\section*{Bond counting in hydrogenated silicon nitride}

\textbf{Conventions and premises.} The symbols [Si], [N] and [H] are atoms per volume in the bulk of a homogeneous film, and [X--Y] is the number of X--Y bonds per volume, each bond counted once. The film is a network of silicon, nitrogen and hydrogen, with no chlorine or other element. Each silicon atom forms four single bonds, each nitrogen atom three and each hydrogen atom one, so no valence is left open. There are no N--N and no H--H bonds. These premises hold in every problem below. Ratios to the silicon density are written
\begin{equation}
r=\frac{[\text{N}]}{[\text{Si}]},\quad
h=\frac{[\text{H}]}{[\text{Si}]},\quad
a=\frac{[\text{N--H}]}{[\text{Si}]},\quad
b=\frac{[\text{Si--H}]}{[\text{Si}]},\quad
q=\frac{[\text{Si--N}]}{[\text{Si}]},\quad
s=\frac{[\text{Si--Si}]}{[\text{Si}]}.
\end{equation}

\subsection*{Problem 1. One balance for each element}

Relate the atom densities to the bond densities. Then find the total number of bonds per volume.

\textbf{Solution.} Cut every bond into two ends and assign each end to the atom that carries it. A silicon atom carries four ends, so the silicon ends number 4[Si] per volume. An Si--Si bond supplies two of them, while an Si--N or an Si--H bond supplies one:
\begin{equation}
4[\text{Si}]=2[\text{Si--Si}]+[\text{Si--N}]+[\text{Si--H}].
\label{eq:si}
\end{equation}
Nitrogen carries three ends. Since N--N bonds are absent, each of these ends belongs to an Si--N or an N--H bond:
\begin{equation}
3[\text{N}]=[\text{Si--N}]+[\text{N--H}].
\label{eq:n}
\end{equation}
Hydrogen carries one end, and H--H bonds are absent:
\begin{equation}
[\text{H}]=[\text{Si--H}]+[\text{N--H}].
\label{eq:h}
\end{equation}
In the sum of the three balances every kind of bond appears twice, once for each end. The total bond density is therefore
\begin{equation}
[\text{Si--Si}]+[\text{Si--N}]+[\text{Si--H}]+[\text{N--H}]
=\frac{4[\text{Si}]+3[\text{N}]+[\text{H}]}{2}.
\end{equation}
It depends on the composition and not on how the hydrogen is shared between silicon and nitrogen.

\subsection*{Problem 2. The density of Si--Si bonds}

Express [Si--Si] through the two atom densities [Si] and [N] and the two densities of hydrogen bonds. Check the result on the bond graph H$_3$Si--SiH$_2$--NH$_2$.

\textbf{Solution.} The nitrogen balance \eqref{eq:n} gives
\begin{equation}
[\text{Si--N}]=3[\text{N}]-[\text{N--H}].
\label{eq:sin}
\end{equation}
Insert this in the silicon balance \eqref{eq:si}:
\begin{equation}
4[\text{Si}]=2[\text{Si--Si}]+3[\text{N}]-[\text{N--H}]+[\text{Si--H}].
\end{equation}
Solving for the remaining bond density yields the sum rule
\begin{equation}
\boxed{[\text{Si--Si}]=\frac{4[\text{Si}]-3[\text{N}]+[\text{N--H}]-[\text{Si--H}]}{2}}
\label{eq:rule}
\end{equation}
The two hydrogen terms have opposite signs. An Si--H bond uses a silicon end that is then missing for Si--Si bonds. An N--H bond uses a nitrogen end, so that one silicon end fewer is taken up by nitrogen.

The end count applies equally to a closed bond graph, with numbers in place of densities. The graph H$_3$Si--SiH$_2$--NH$_2$ has two silicon atoms, one nitrogen atom, five Si--H bonds and two N--H bonds. The rule gives
\begin{equation}
\frac{4\cdot 2-3\cdot 1+2-5}{2}=1,
\end{equation}
which is the one Si--Si bond in the formula. Equation \eqref{eq:sin} gives $3-2=1$ Si--N bond, again as drawn.

\subsection*{Problem 3. The upper limit on nitrogen}

Derive an upper limit on N/Si from the sum rule. State when it is reached, and relate the distance from the limit to the number of Si--Si bonds.

\textbf{Solution.} Divide \eqref{eq:rule} by [Si]:
\begin{equation}
s=\frac{4-3r+a-b}{2}.
\label{eq:s}
\end{equation}
A bond density cannot be negative, so $s\ge 0$ and
\begin{equation}
\boxed{\frac{[\text{N}]}{[\text{Si}]}\le r_{\lim}
=\frac{1}{3}\left(4+\frac{[\text{N--H}]}{[\text{Si}]}-\frac{[\text{Si--H}]}{[\text{Si}]}\right)}
\label{eq:limit}
\end{equation}
Equality holds if and only if $s=0$, that is, if the film has no Si--Si bonds. Subtracting $r$ from $r_{\lim}$ and using \eqref{eq:s} gives
\begin{equation}
r_{\lim}-r=\frac{2s}{3}.
\label{eq:gap}
\end{equation}
Without hydrogen, $a=b=0$ and the limit is 4/3, the ratio of Si$_3$N$_4$. With hydrogen, the limit exceeds 4/3 when N--H bonds outnumber Si--H bonds, and it lies below 4/3 in the opposite case.

\subsection*{Problem 4. Hydrogen given as an atomic fraction}

Let $x=[\text{H}]/([\text{Si}]+[\text{N}]+[\text{H}])$ be the atomic fraction of hydrogen, with $0<x<3/4$, and let $f=[\text{N--H}]/[\text{H}]$ be the share of hydrogen bound to nitrogen.

(a) Find the largest N/Si that the condition $s\ge0$ allows at fixed $x$ and $f$.

(b) Find the values of $f$ that the same condition allows in a stoichiometric film, for which $r=4/3$.

\textbf{Solution.} (a) Division of the numerator and denominator of $x$ by [Si] gives $x=h/(1+r+h)$, hence
\begin{equation}
h=\eta(1+r),\qquad \eta=\frac{x}{1-x}.
\label{eq:hx}
\end{equation}
The hydrogen balance \eqref{eq:h} gives $a=fh$ and $b=(1-f)h$, so that $a-b=(2f-1)h$. The limit \eqref{eq:limit} becomes
\begin{equation}
3r\le 4+(2f-1)\eta(1+r).
\end{equation}
Collect the terms in $r$:
\begin{equation}
r\left[3-(2f-1)\eta\right]\le 4+(2f-1)\eta.
\end{equation}
For $x<3/4$ one has $\eta<3$, and $|2f-1|\le1$, so the bracket is positive. Division by it keeps the direction of the inequality:
\begin{equation}
r\le r_{\max}(x,f)=\frac{4+(2f-1)\eta}{3-(2f-1)\eta}.
\label{eq:rmax}
\end{equation}
This limit differs in meaning from $r_{\lim}$. In $r_{\lim}$ the hydrogen bonds per silicon atom are held fixed. In $r_{\max}$ the atomic fraction is held fixed, so $h$ grows with $r$ according to \eqref{eq:hx}.

Equation \eqref{eq:rmax} is plotted against the atomic fraction $x$, with the share $f$ held fixed along each curve. All curves start from 4/3 at $x=0$. The limit rises with $x$ for $f>1/2$, falls for $f<1/2$ and stays at 4/3 for $f=1/2$.

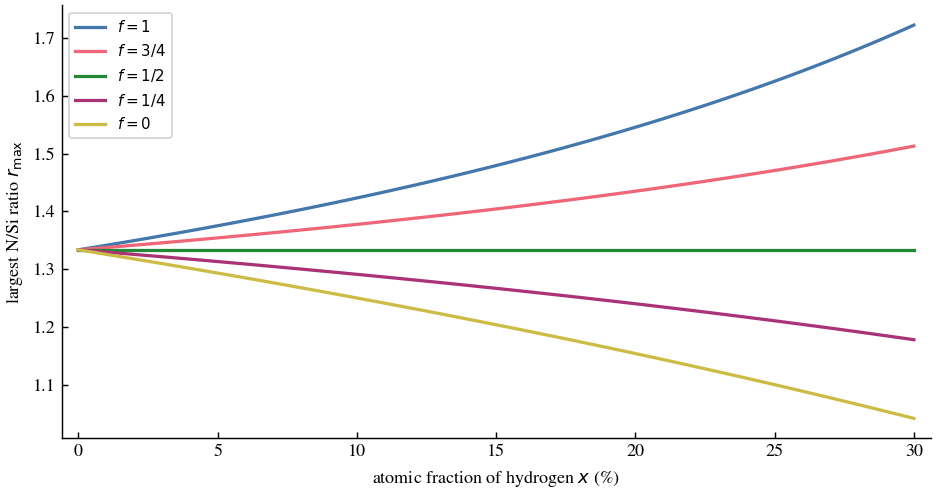

(b) For $r=4/3$ the terms $4-3r$ in \eqref{eq:s} cancel, and
\begin{equation}
s=\frac{a-b}{2}=\left(f-\frac12\right)h.
\label{eq:stoich}
\end{equation}
The condition $s\ge0$ requires $f\ge 1/2$. At least half of the hydrogen in a stoichiometric film is bound to nitrogen. The Si--Si density then lies between zero, at $f=1/2$, and [H]/2, at $f=1$.

\subsection*{Problem 5. What the composition leaves open}

Show that at fixed composition a single number fixes all four bond densities. Identify the exchange of bonds that changes this number.

\textbf{Solution.} Take $a$ as the free number. Equations \eqref{eq:h}, \eqref{eq:sin} and \eqref{eq:s} give
\begin{equation}
b=h-a,\qquad q=3r-a,\qquad s=a+\frac{4-3r-h}{2}.
\label{eq:one}
\end{equation}
If the number of N--H bonds falls by one, the number of Si--Si bonds also falls by one, while the numbers of Si--H and Si--N bonds each rise by one. The exchange is
\begin{equation}
\text{Si--Si}+\text{N--H}\;\rightleftharpoons\;\text{Si--H}+\text{Si--N}.
\label{eq:exchange}
\end{equation}
Both sides contain two bonds and the same four bond ends, so all three balances are preserved. The sum rule holds at every stage of the exchange. To select one stage, a further premise is needed.

\subsection*{Problem 6. A model for the exchange equilibrium}

Treat the film as a collection of distinguishable bond ends that may pair without regard to position or to the atom that carries them, N--N and H--H pairs excepted. States differ in their pairing and in the sum of their bond energies alone. Let $\Delta\varepsilon$ be the energy of the right side of \eqref{eq:exchange} minus that of the left side. Find the most probable bond numbers at temperature $T$ when all these numbers are large.

\textbf{Solution.} Let $n_1,n_2,n_3,n_4$ be the numbers of Si--Si, Si--N, Si--H and N--H bonds, and let $S$, $M$ and $P$ be the numbers of silicon, nitrogen and hydrogen ends. First sort the ends of each element by the kind of bond they enter. This can be done in
\begin{equation}
\frac{S!}{(2n_1)!\,n_2!\,n_3!}\cdot\frac{M!}{n_2!\,n_4!}\cdot\frac{P!}{n_3!\,n_4!}
\end{equation}
ways. Then join the ends. The unlike pairs can be joined in $n_2!\,n_3!\,n_4!$ ways and the Si--Si pairs in $(2n_1)!/(2^{n_1}n_1!)$ ways. The product is
\begin{equation}
W=\frac{S!\,M!\,P!}{2^{n_1}\,n_1!\,n_2!\,n_3!\,n_4!}.
\label{eq:w}
\end{equation}
A small case checks the count. Four silicon ends, one nitrogen end and one hydrogen end allow 3 pairings with an N--H bond and 12 without one. Their sum is 15, the number of ways to pair six ends.

One step of \eqref{eq:exchange} to the right lowers $n_1$ and $n_4$ by one and raises $n_2$ and $n_3$ by one. The statistical weight $W e^{-E/k_{\mathrm B}T}$, with $E$ the total bond energy, is multiplied by
\begin{equation}
\frac{2n_1n_4}{(n_2+1)(n_3+1)}\,e^{-\Delta\varepsilon/k_{\mathrm B}T}.
\label{eq:step}
\end{equation}
This factor decreases from step to step, because its numerator falls and its denominator rises. The weight therefore has a single maximum, located where the factor passes through 1. For large numbers the added ones drop out, and
\begin{equation}
\frac{[\text{Si--H}][\text{Si--N}]}{[\text{Si--Si}][\text{N--H}]}
=K,\qquad K=2\,e^{-\Delta\varepsilon/k_{\mathrm B}T}.
\label{eq:k}
\end{equation}
The factor 2 arises because the two ends of an Si--Si bond belong to the same element.

\subsection*{Problem 7. Equilibrium in a stoichiometric film}

Solve \eqref{eq:k} for $a$ when $r=4/3$, $K>1$ and $0<h<4$.

\textbf{Solution.} With $3r=4$, equation \eqref{eq:one} gives $b=h-a$, $q=4-a$ and $s=a-h/2$. The equilibrium condition becomes
\begin{equation}
(h-a)(4-a)=K\,a\left(a-\frac h2\right).
\end{equation}
Expand both sides and collect powers of $a$:
\begin{equation}
(K-1)a^2+Ba-4h=0,\qquad B=4+h-\frac{Kh}{2}.
\end{equation}
For $K>1$ the product of the two roots, $-4h/(K-1)$, is negative, so there is one positive root:
\begin{equation}
a=\frac{-B+\sqrt{B^2+16(K-1)h}}{2(K-1)}.
\label{eq:a}
\end{equation}
It lies in the allowed interval. At $a=h/2$ the right side of the equilibrium condition vanishes while the left side is positive, and at $a=h$ the left side vanishes while the right side is positive. The two sides are thus equal somewhere between $h/2$ and $h$, where $b$ and $s$ are both positive.

\subsection*{Problem 8. Nitride from dichlorosilane and ammonia}

A stoichiometric nitride film, $r=4/3$, is deposited from dichlorosilane and ammonia at 780 $^\circ$C and contains 3 atomic percent hydrogen. Treat it as a model film under the premises above, with an assumed mass density of 2.9 g/cm$^3$. The atomic masses are 28.085 amu for silicon, 14.007 amu for nitrogen and 1.008 amu for hydrogen.

(a) Find the atom densities and the range of [Si--Si] permitted by the sum rule.

(b) Assume that the bonds have the equilibrium distribution of Problem 6 at the deposition temperature and keep it on cooling, with an assumed exchange energy $\Delta\varepsilon=-0.2$ eV. Find the bond densities.

(c) Compare N/Si with its upper limit.

\textbf{Solution.} (a) Equation \eqref{eq:hx} gives the number of hydrogen atoms per silicon atom:
\begin{equation}
h=\frac{x}{1-x}\left(1+\frac43\right)=0.07216.
\end{equation}
The mass per silicon atom is $m_{\text{Si}}+r\,m_{\text{N}}+h\,m_{\text{H}}$, so for mass density $\rho$
\begin{equation}
[\text{Si}]=\frac{\rho}{m_{\text{Si}}+\frac43m_{\text{N}}+h\,m_{\text{H}}}
=37.3\ \text{nm}^{-3}.
\end{equation}
It follows that [N] = 49.7 nm$^{-3}$ and [H] = 2.69 nm$^{-3}$. By \eqref{eq:stoich},
\begin{equation}
0\le[\text{Si--Si}]\le\frac{[\text{H}]}{2}=1.35\ \text{nm}^{-3}.
\end{equation}
The ratio N/Si = 4/3 alone therefore does not show that a hydrogenated film is free of Si--Si bonds. That requires equal numbers of N--H and Si--H bonds as well.

(b) The deposition temperature is $T=(780+273.15)\ \text{K}=1053.15$ K. It does not appear in the sum rule and enters through the exchange constant:
\begin{equation}
K=2\,e^{-\Delta\varepsilon/k_{\mathrm B}T}=18.1.
\end{equation}
Equation \eqref{eq:a} then gives, per silicon atom,
\begin{equation}
a=0.06396,\qquad b=h-a=0.008207,\qquad s=a-\frac h2=0.02788.
\end{equation}
The share of hydrogen bound to nitrogen is $f=a/h=0.886$. Multiplication by [Si] gives the middle row of the table. The first and last rows are the two ends of the range found in (a). All densities are in nm$^{-3}$.

\begin{center}
\begin{tabular}{lccccc}
\hline
$f$ & [N--H] & [Si--H] & [Si--N] & [Si--Si] & $r_{\lim}$\\
\hline
1/2 & 1.35 & 1.35 & 147.8 & 0 & 4/3\\
0.886 & 2.38 & 0.306 & 146.8 & 1.04 & 1.3519\\
1 & 2.69 & 0 & 146.5 & 1.35 & 1.3574\\
\hline
\end{tabular}
\end{center}

The densities in the first and last rows rest on the composition, the bonding premises and the assumed mass density. The middle row rests in addition on the pairing model and the assumed exchange energy.

(c) For the equilibrium distribution, the limit \eqref{eq:limit} is
\begin{equation}
r_{\lim}=\frac{4+a-b}{3}=1.3519,
\end{equation}
which is larger than 4/3. The distance from the limit is
\begin{equation}
r_{\lim}-\frac43=\frac{2s}{3}=0.0186,
\end{equation}
in agreement with \eqref{eq:gap}. This is the additional nitrogen per silicon atom that would remove all Si--Si bonds if the numbers of N--H and Si--H bonds per silicon atom stayed fixed.

If the atomic fraction $x$ and the share $f$ are held fixed instead, \eqref{eq:rmax} gives
\begin{equation}
r_{\max}=1.3521.
\end{equation}
This value is larger than $r_{\lim}$, because the added nitrogen is accompanied by more hydrogen per silicon atom, and more than half of that hydrogen is bound to nitrogen.